Dear colleague,

From three readings on a planar trench bottom of an unshielded silicon UMOSFET you can infer the drift doping $N_D$ and the critical field $E_c$, and then decide whether avalanche or the oxide limits blocking. The readings, made for this exercise and rounded as data are, refer to 300 K and carry independent standard errors:
\begin{itemize}
\item drain-to-gate voltage at avalanche onset, $V_a=32.0\pm0.3$ V;
\item capacitance per area at that onset, $C_a=7.18\pm0.07$ nF/cm$^2$;
\item oxide capacitance per area, from accumulation, $C_o=69.1\pm0.7$ nF/cm$^2$.
\end{itemize}

\textbf{Model.} The donors are uniform and fully ionized, the depletion edge is abrupt, and the drift layer is thicker than every depletion width considered. Flat-band voltage and interface charge are zero, and the p body removes holes, so there is no inversion charge. The accumulation layer is a sheet at the interface. Avalanche starts when the peak silicon field reaches $E_c$. I take $\epsilon_s/\epsilon_0=11.7$ (compiled value at the same temperature, Ioffe Institute), an assumed $\epsilon_{ox}/\epsilon_0=3.9$ and an assumed oxide-field limit $E_{ox}=3$ MV/cm.

\textbf{Inversion.} For depletion width $W$, the charge per area is $Q=qN_DW$. Integrating the linear silicon field and adding the oxide drop gives
\begin{equation}
V=\frac{Q^2}{2qN_D\epsilon_s}+\frac{Q}{C_o},\qquad
\frac1C=\frac{dV}{dQ}=\frac{W}{\epsilon_s}+\frac1{C_o}.
\end{equation}
Eliminating $W$ at onset, where $E_c=qN_DW/\epsilon_s$, yields
\begin{equation}
N_D=\frac{2V_a}{q\epsilon_s\,(C_a^{-2}-C_o^{-2})},\qquad
E_c=\frac{2V_a}{\epsilon_s\,(C_a^{-1}+C_o^{-1})}.
\end{equation}
Your readings give $N_D=2.01 \times 10^{16}\ \mathrm{cm}^{-3}$ and $E_c=0.402$ MV/cm.

\textbf{Errors.} With $\rho=C_a/C_o$, first-order differentiation gives
\begin{equation}
\begin{aligned}
\frac{\delta N_D}{N_D}&=\frac{\delta V_a}{V_a}+\frac{2}{1-\rho^2}\frac{\delta C_a}{C_a}-\frac{2\rho^2}{1-\rho^2}\frac{\delta C_o}{C_o},\\
\frac{\delta E_c}{E_c}&=\frac{\delta V_a}{V_a}+\frac{1}{1+\rho}\frac{\delta C_a}{C_a}+\frac{\rho}{1+\rho}\frac{\delta C_o}{C_o}.
\end{aligned}
\end{equation}
Adding the independent terms in quadrature, with the permittivities held fixed, gives relative standard errors of 2.2\% for $N_D$ and 1.3\% for $E_c$.

\textbf{Which limit comes first?} A peak silicon field $E$ corresponds to a semiconductor voltage $\epsilon_sE^2/(2qN_D)$. Continuity of displacement makes the oxide field $\epsilon_sE/\epsilon_{ox}$. The avalanche and oxide-limited semiconductor voltages are therefore
\begin{equation}
V_{av}=\frac{\epsilon_sE_c^2}{2qN_D},\qquad
V_{lim}=\frac{\epsilon_{ox}^2E_{ox}^2}{2qN_D\epsilon_s},
\end{equation}
and their ratio is
\begin{equation}
M=\frac{V_{lim}}{V_{av}}=\left(\frac{\epsilon_{ox}E_{ox}}{\epsilon_sE_c}\right)^2.
\end{equation}
The smaller voltage sets the cap: the oxide limits blocking if $M<1$, avalanche if $M>1$.

Here $V_{av}=26.0$ V, $V_{lim}=161$ V and $M=6.19$. At avalanche the oxide field is 1.21 MV/cm, below the assumed limit. Since $M\propto E_c^{-2}$ at fixed $E_{ox}$ and permittivities, its relative standard error is twice that of $E_c$, or 2.6\%. Even two standard errors below its inferred value, $M$ exceeds 1. Within this model, avalanche comes first: the semiconductor voltage is capped at $V_{av}$, and the full drain-to-gate voltage at $V_a$.

Compared with the constant avalanche voltage $V_{av}$, the oxide-limited voltage $V_{lim}$ rises as the oxide-field limit $E_{ox}$ is varied in the figure, with $N_D$, $E_c$ and both permittivities held at the values above. The curves cross at $E_{ox}=1.21$ MV/cm, the oxide field at avalanche: to the left the oxide limits blocking, to the right avalanche does. The assumed limit of 3 MV/cm lies well to the right of the crossing.

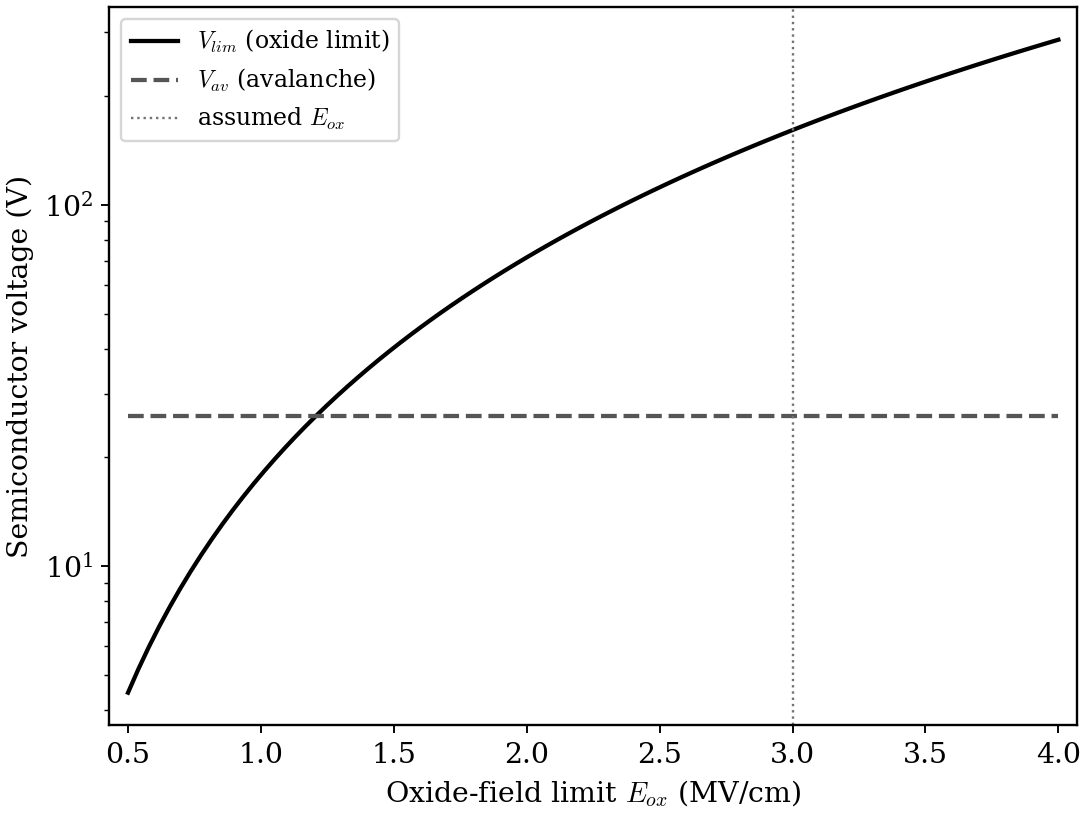

